# Appendix: The Parker formula of the laser flash method

## 1. Statement and conventions

A flat disk of thickness $L$ occupies $0\le x\le L$. The front face is $x=0$ and the rear face is $x=L$. The disk is initially at a uniform temperature, and $T(x,t)$ denotes the temperature rise above it. At $t=0$ the front face absorbs an energy $Q$ per unit area, uniformly over the face, and no heat crosses the disk surfaces afterwards. The density $\rho$, the specific heat $c$ and the thermal conductivity $k$ are constants, and the diffusivity is $\alpha=k/(\rho c)$.

Under these premises the rise of the rear face is

$$\frac{T(L,t)}{T_{\max}}=1+2\sum_{n=1}^{\infty}(-1)^n\exp\!\left(-\frac{n^2\pi^2\alpha t}{L^2}\right),\qquad T_{\max}=\frac{Q}{\rho cL}. \tag{1}$$

Let $t_{1/2}$ be the first time at which the rear face has half of its final rise. Then

$$\alpha=0.1388\,\frac{L^2}{t_{1/2}}=\frac{1.370}{\pi^2}\,\frac{L^2}{t_{1/2}}. \tag{2}$$

It is convenient to write $\tau=\alpha t/L^2$ for the dimensionless time and $V(\tau)=T(L,t)/T_{\max}$ for the normalised rise.

**The boundary value problem.** The heat flux along $x$ is $-k\,\partial T/\partial x$. Energy balance in a thin slice gives

$$\frac{\partial T}{\partial t}=\alpha\frac{\partial^2T}{\partial x^2},\qquad \frac{\partial T}{\partial x}=0\ \text{ at } x=0 \text{ and } x=L. \tag{3}$$

The pulse is first spread over a layer of depth $g<L$:

$$T(x,0)=\begin{cases}Q/(\rho c g), & 0<x<g,\\ 0, & g<x<L.\end{cases} \tag{4}$$

The energy per unit area in this layer is $\rho c\,g\,Q/(\rho c g)=Q$ for every $g$. Front-face absorption is the limit $g\to0$, taken at fixed $t>0$.

**Uniqueness.** Let $w$ be the difference of two solutions of (3) with the same initial values, attained in the mean-square sense. Integration by parts, with zero slope at both faces, gives

$$\frac{d}{dt}\int_0^Lw^2\,dx=2\alpha\int_0^Lw\,\frac{\partial^2w}{\partial x^2}\,dx=-2\alpha\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .$$

The integral of $w^2$ starts from zero, cannot grow and cannot be negative. Hence $w=0$, and any construction that satisfies (3) and (4) yields the same temperature.

## 2. First derivation: thermal modes of the slab

**Separation.** A product $X(x)\Theta(t)$ satisfies the heat equation if $X''=\mu X$ and $\Theta'=\alpha\mu\Theta$ with a common constant $\mu$. Multiplying the first equation by $X$ and integrating over the slab gives

$$\mu\int_0^LX^2dx=\int_0^LXX''dx=-\int_0^LX'^2dx\le0 .$$

So $\mu=-\kappa^2$ with $\kappa\ge0$. Zero slope at $x=0$ selects $X=\cos\kappa x$, and zero slope at $x=L$ requires $\sin\kappa L=0$ or $\kappa=0$. The modes are therefore

$$X_n=\cos\frac{n\pi x}{L},\qquad \Theta_n=\exp\!\left(-\frac{n^2\pi^2\alpha t}{L^2}\right),\qquad n=0,1,2,\dots$$

**Amplitudes.** The cosines form a complete orthogonal set on $0\le x\le L$. The integral of $X_n^2$ is $L$ for $n=0$ and $L/2$ for $n\ge1$. Projection of (4) on the constant mode gives

$$A_0=\frac1L\int_0^g\frac{Q}{\rho cg}\,dx=\frac{Q}{\rho cL}.$$

Projection on the other modes gives

$$A_n=\frac2L\int_0^g\frac{Q}{\rho cg}\cos\frac{n\pi x}{L}\,dx=\frac{2Q}{\rho cL}\,\frac{\sin(n\pi g/L)}{n\pi g/L}.$$

The temperature in the slab is then

$$T(x,t)=\frac{Q}{\rho cL}\left[1+2\sum_{n=1}^{\infty}\frac{\sin(n\pi g/L)}{n\pi g/L}\cos\frac{n\pi x}{L}\,e^{-n^2\pi^2\tau}\right]. \tag{5}$$

**Thin absorbing layer.** The quotient $\sin z/z$ has magnitude at most 1 and tends to 1 as $z\to0$. For fixed $\tau>0$ the terms of (5) are thus bounded by $e^{-n^2\pi^2\tau}$, whose sum converges, and the limit $g\to0$ may be taken term by term. At the rear face $\cos n\pi=(-1)^n$, so

$$T(L,t)=\frac{Q}{\rho cL}\left[1+2\sum_{n=1}^{\infty}(-1)^ne^{-n^2\pi^2\tau}\right].$$

As $t\to\infty$ every exponential vanishes and the rise tends to $Q/(\rho cL)$. This is equation (1), once it is shown that the final value is also the upper bound of the rise.

**Monotonic rise.** Put $q=e^{-\pi^2\tau}$, so that $0<q<1$ for $\tau>0$. The Jacobi triple product turns the series into

$$V=1+2\sum_{n=1}^{\infty}(-1)^nq^{n^2}=\prod_{m=1}^{\infty}\left(1-q^{2m}\right)\left(1-q^{2m-1}\right)^2. \tag{6}$$

Each factor lies between 0 and 1 and decreases as $q$ increases. Since $q$ decreases with time, $V$ increases with time and stays below 1. The product is no larger than $(1-q)^2$, so $V\to0$ as $t\to0$. The rear face therefore passes each fraction of its final rise once, and the final value $T_{\max}$ is approached from below.

**Half rise.** Setting $V=1/2$ in the series of (6) and dividing by 2 gives

$$q-q^4+q^9-q^{16}+\dots=\frac14. \tag{7}$$

With the first term alone, $q=1/4$ and $\pi^2\tau=\ln4=1.386$. The remaining terms shift this value. Written as

$$q=\frac14+q^4-q^9+q^{16}-\dots,$$

the equation has an alternating correction whose terms decrease in magnitude, so its sum has the sign of $q^4$. The root thus lies above $1/4$, and $\pi^2\tau$ lies below $\ln4$. Numerical solution gives

$$q_{1/2}=0.25417,\qquad \pi^2\tau_{1/2}=-\ln q_{1/2}=1.370,\qquad \tau_{1/2}=0.1388.$$

Since $\tau_{1/2}=\alpha t_{1/2}/L^2$, solving for $\alpha$ gives equation (2).

## 3. Second derivation: mirror images on an infinite line

**Spreading of one source.** On the infinite line, consider

$$G(x,t)=\frac{1}{\sqrt{4\pi\alpha t}}\exp\!\left(-\frac{x^2}{4\alpha t}\right).$$

Its derivatives are

$$\frac{\partial G}{\partial t}=\left(\frac{x^2}{4\alpha t^2}-\frac1{2t}\right)G,\qquad \frac{\partial^2G}{\partial x^2}=\left(\frac{x^2}{4\alpha^2t^2}-\frac1{2\alpha t}\right)G .$$

The first equals $\alpha$ times the second, so $G$ satisfies the heat equation. Its integral over the line is 1 at every $t>0$, and its width tends to zero as $t\to0$. Convolution of $G$ with a bounded, piecewise continuous initial temperature therefore gives a solution that starts from this temperature.

**Unfolding the slab.** Reflect the initial temperature (4) evenly about $x=0$, then continue it with period $2L$. The result is also even about $x=L$. Because $G$ is even in $x$, convolution preserves both reflection symmetries. A smooth function that is even about a point has zero slope there, so the adiabatic conditions in (3) hold at both faces. By the uniqueness argument, the part of this solution in $0\le x\le L$ is the temperature of the slab.

Each heated layer and its mirror image form a strip of width $2g$, centred at $x=2mL$ with integer $m$. The strip contains the energy $2Q$ per unit area. As $g\to0$, the average of $G$ over the strip tends to its value at the centre. For fixed $t>0$ the Gaussian tails allow this limit in each term of the sum, and

$$T(x,t)=\frac{2Q}{\rho c}\sum_{m=-\infty}^{\infty}G(x-2mL,t). \tag{8}$$

The factor 2 expresses that half of the heat from the source at $x=0$ spreads to each side of the mirror plane, while the slab must receive $Q$.

**Final temperature.** One period of length $2L$ contains the energy $2Q$ per unit area. This energy is conserved, and diffusion at late times makes the temperature uniform, as the Fourier form derived below shows. Hence $\rho c\,(2L)\,T_{\max}=2Q$, or $T_{\max}=Q/(\rho cL)$.

**Rear face.** At $x=L$ the distances to the sources are $L,3L,5L,\dots$, and each occurs twice. Division of (8) by $T_{\max}$ gives

$$V(\tau)=\frac{2}{\sqrt{\pi\tau}}\sum_{m=0}^{\infty}\exp\!\left(-\frac{(2m+1)^2}{4\tau}\right). \tag{9}$$

**Half rise from the image sum.** For a positive number $a$,

$$\frac{d}{d\tau}\left[\tau^{-1/2}e^{-a^2/(4\tau)}\right]=\tau^{-1/2}e^{-a^2/(4\tau)}\left(\frac{a^2}{4\tau^2}-\frac1{2\tau}\right),$$

which is positive for $\tau<a^2/2$. The smallest $a$ in (9) is 1, so all terms increase on $0<\tau<1/2$. The sum starts from zero. At $\tau=1/2$ its first term alone is 0.968, which exceeds $1/2$. The first crossing of $V=1/2$ therefore lies in this interval, and there is one crossing in it.

The ratio of term $m$ to term 0 is

$$\exp\!\left(-\frac{(2m+1)^2-1}{4\tau}\right)=\exp\!\left(-\frac{m(m+1)}{\tau}\right).$$

If only the pair of nearest sources is retained, the half-rise condition becomes

$$\frac{2}{\sqrt{\pi\tau}}\,e^{-1/(4\tau)}=\frac12,\qquad\text{or}\qquad \tau=\frac{1}{4\ln\!\left(4/\sqrt{\pi\tau}\right)}. \tag{10}$$

Its root in the interval is $\tau=0.1388$. At this time the ratio of term 1 to term 0 is 5.5 × 10⁻⁷. The omitted terms are positive, so the full sum reaches $1/2$ slightly earlier than (10) states. The two roots agree to within one part in a million, and (2) follows from the image sum:

$$\alpha=0.1388\,\frac{L^2}{t_{1/2}}.$$

**Recovery of the exponential series.** The function in (8) is smooth for $t>0$, even and periodic with period $2L$. It therefore equals its Fourier cosine series

$$T(x,t)=\frac{B_0}{2}+\sum_{n=1}^{\infty}B_n\cos\frac{n\pi x}{L},\qquad B_n=\frac1L\int_{-L}^{L}T(x,t)\cos\frac{n\pi x}{L}\,dx .$$

Insert (8) and shift the integration variable by $2mL$ in term $m$. The cosine is unchanged by the shift, and the shifted intervals join to cover the whole line:

$$B_n=\frac{2Q}{\rho cL}\int_{-\infty}^{\infty}G(x,t)\cos\frac{n\pi x}{L}\,dx .$$

To evaluate the integral, define $J(\kappa)=\int_{-\infty}^{\infty}G\cos\kappa x\,dx$. Since $xG=-2\alpha t\,\partial G/\partial x$,

$$\frac{dJ}{d\kappa}=-\int_{-\infty}^{\infty}xG\sin\kappa x\,dx=2\alpha t\int_{-\infty}^{\infty}\frac{\partial G}{\partial x}\sin\kappa x\,dx=-2\alpha t\,\kappa J .$$

With $J(0)=1$ this gives $J=e^{-\alpha\kappa^2t}$, and hence

$$B_n=\frac{2Q}{\rho cL}\exp\!\left(-\frac{n^2\pi^2\alpha t}{L^2}\right).$$

The coefficients with $n\ge1$ vanish at late times, which leaves the uniform temperature $B_0/2=Q/(\rho cL)$. Setting $x=L$ produces the alternating signs and completes equation (1).

## 4. Numerical evaluation

**Comparison of the two sums.** Equations (1) and (9) are two forms of the same function. Their truncations behave differently, as the following table shows. “One mode” means $1-2e^{-\pi^2\tau}$, and “nearest sources” means the $m=0$ term of (9).

| $\tau$ | Full sum | One mode | Nearest sources |
|---:|---:|---:|---:|
| 0.05 | 0.03400 | -0.22100 | 0.03400 |
| 0.1388 | 0.50000 | 0.49166 | 0.50000 |
| 0.3 | 0.89647 | 0.89645 | 0.89533 |

In the first row the one-mode value is negative, although the temperature rise is positive. In the last row the one-mode value is closer to the full sum than the nearest-source value is.

The absolute error of each truncation, measured against the full sum for $V$, is plotted against $\tau$. The one-mode error falls with time and the nearest-source error grows, and the two are equal near $\tau=0.24$. The half rise lies to the left of this crossing, where the nearest sources give the better approximation.

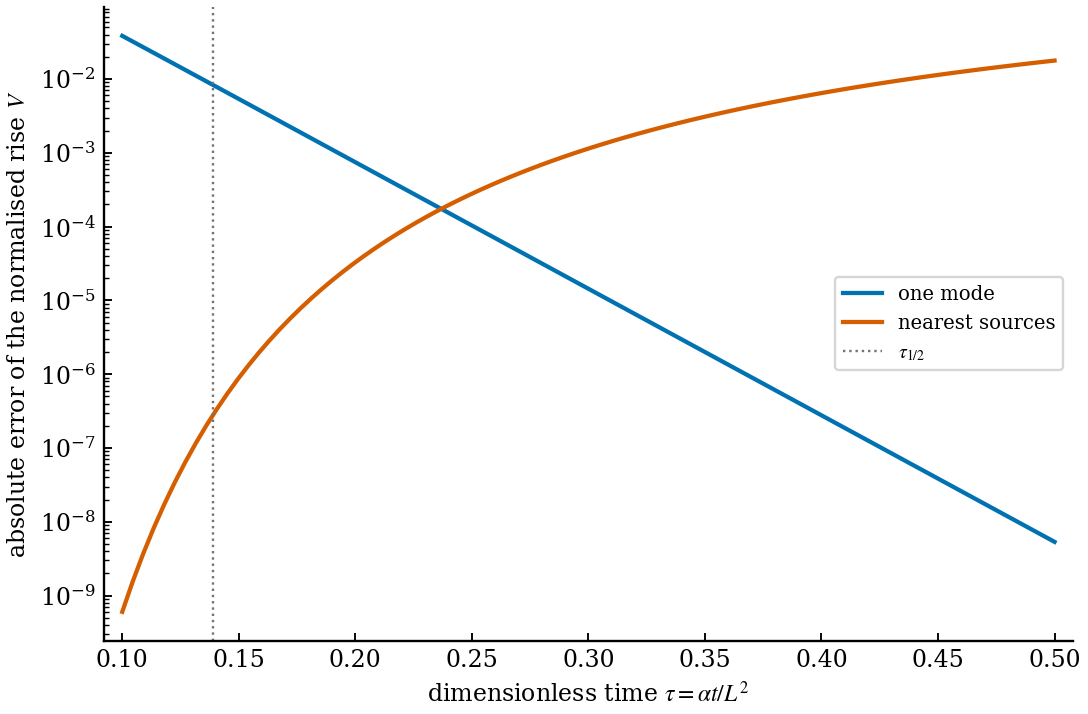

**Model metal disk.** Consider a disk of thickness 1 mm with an assumed diffusivity of 1 cm²/s and an assumed heat capacity per volume, $\rho c$, of 3.5 J/(cm³ K). Let the absorbed energy be 1 J/cm². Equation (1) gives a final rise of 2.86 K, and equation (2) gives a half-rise time of 1.39 ms.

The same procedure applies to any fraction $f$ of the final rise. Replacing $1/4$ in (7) by $(1-f)/2$ gives a root $q_f$ and a coefficient $\tau_f=-\ln q_f/\pi^2$, with $\alpha=\tau_fL^2/t_f$.

| $f$ | $\tau_f$ | $t_f$ of the model disk (ms) |
|---:|---:|---:|
| 1/4 | 0.09273 | 0.927 |
| 1/2 | 0.1388 | 1.39 |
| 3/4 | 0.2105 | 2.10 |

The ratio $t_{3/4}/t_{1/2}=1.517$ contains neither $\alpha$ nor $L$ nor $Q$. A true rear-face temperature rise with a different ratio is therefore inconsistent with at least one premise of Section 1.

**Propagation of readings.** The diffusivity depends on the square of the thickness and on the inverse of the half-rise time. For small errors,

$$\frac{\delta\alpha}{\alpha}=2\,\frac{\delta L}{L}-\frac{\delta t_{1/2}}{t_{1/2}} .$$

A thickness reading that is too large by 1 % raises the inferred diffusivity by 2.01 % at fixed $t_{1/2}$. The absorbed energy cancels from $V$, so $\alpha$ follows without knowledge of $Q$. If $Q$ and $T_{\max}$ are also measured, then $\rho c=Q/(LT_{\max})$ and

$$k=\alpha\rho c=0.1388\,\frac{QL}{T_{\max}\,t_{1/2}} .$$

## 5. What each route assumes

**Premises shared by both routes.**

- *One-dimensional flow.* The pulse is uniform over the front face and the disk is laterally uniform, with no heat flow through its edge. Temperature then depends on $x$ and $t$ alone.
- *Constant properties.* With constant $k$, $\rho$ and $c$ the heat equation is linear. This permits the sum over modes in the first route and the sum over sources in the second.
- *Adiabatic faces.* The zero-slope conditions hold throughout the transient. They fix the cosine modes in one route and the equal-sign reflections in the other.
- *Instantaneous front-face heating.* The pulse has no duration, and its absorption depth tends to zero. The stated time $t_{1/2}$ is measured from this pulse.

**The mode route.** This derivation uses completeness of the cosines on the finite interval. It needs no temperature outside the slab. The Jacobi triple product supplies the monotonic rise, and hence the uniqueness of the half-rise time over all $t>0$.

Separation in $x$ and $t$ also remains possible if $k$ and $\rho c$ are prescribed functions of $x$ that do not change with time. The spatial equation is then $(kX')'=-\lambda\rho cX$, with a separation constant $\lambda$. The cosines and the coefficient in (2) were derived for constant properties and do not carry over automatically.

**The image route.** This derivation uses a homogeneous extension of the slab to the whole line. Homogeneity makes the response depend on the separation between source and observation point, as in $G(x-2mL,t)$. Reflection symmetry then replaces the two boundary conditions. The half-rise coefficient follows from the Gaussian sum, while the Fourier theorem enters in the proof that the final temperature is uniform and in the conversion to the exponential series.

**Heat loss at a face.** Suppose the rear face loses heat according to $-k\,\partial T/\partial x=hT$ with $h>0$. An even reflection gives zero slope at that face, which satisfies this condition only when $T=0$ there. A cosine mode also has zero slope at $x=L$, but its value there is $\pm1$. Both constructions must therefore be changed when this loss is included.

**Finite pulse duration.** Let the pulse begin at $t=0$ and deliver the fraction $p(s)\,ds$ of its energy between $s$ and $s+ds$, with $p\ge0$ and $\int_0^\infty p\,ds=1$. Linearity gives the normalised rise

$$V_p(t)=\int_0^tp(s)\,V\!\left(\frac{\alpha(t-s)}{L^2}\right)ds\le V\!\left(\frac{\alpha t}{L^2}\right),$$

because $V$ increases with time. The half rise cannot occur earlier than for the instantaneous pulse. If the time from the start of such a pulse is inserted in (2), the inferred diffusivity is therefore at most the true one.